# Wag overtone of Si–H: what sets the splitting

Model: hydrogen bonded to a fixed silicon host, on a threefold axis. The doubled sideways wag gives two lines, $A_1$ (no angular momentum about the axis) and $E$ (two units).

In (b), the blue and grey curves fan apart to the right, yet the black sum nearly levels off. Do they share a cause? Moving H straight sideways stretches the bond, which costs quartic energy. Stretch coupling lets H dip back and relieve it. A stiffer bond should enlarge both, with opposite signs.

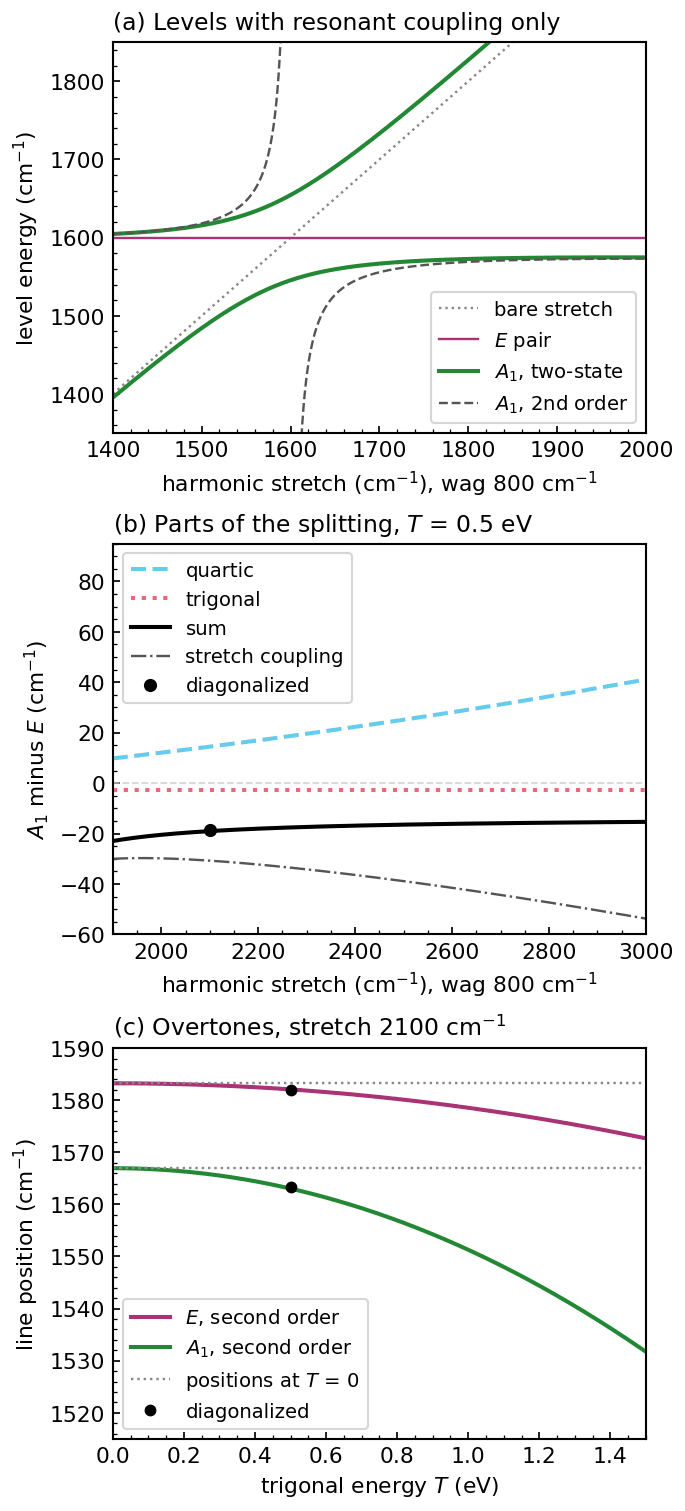

Quick sum, from 2400 to 3000 cm⁻¹:

- quartic: $41-22=+19$ cm⁻¹
- stretch coupling: $-54-(-36)=-18$ cm⁻¹

Only about 1 cm⁻¹ is left, consistent with the black line's small climb. So both terms are large, and dropping either one would ruin the answer.

The trigonal term is minor here, about −3 cm⁻¹ at the assumed $T=0.5$ eV. But it grows as $T^2$. In (c), compare the green–magenta gap at the two edges: by 1.5 eV the trigonal part outweighs everything else combined, if second order still holds there.

Range: stretch well above 1600 cm⁻¹. Closer in, the dashed curves in (a) run away from the green ones, and this bookkeeping fails.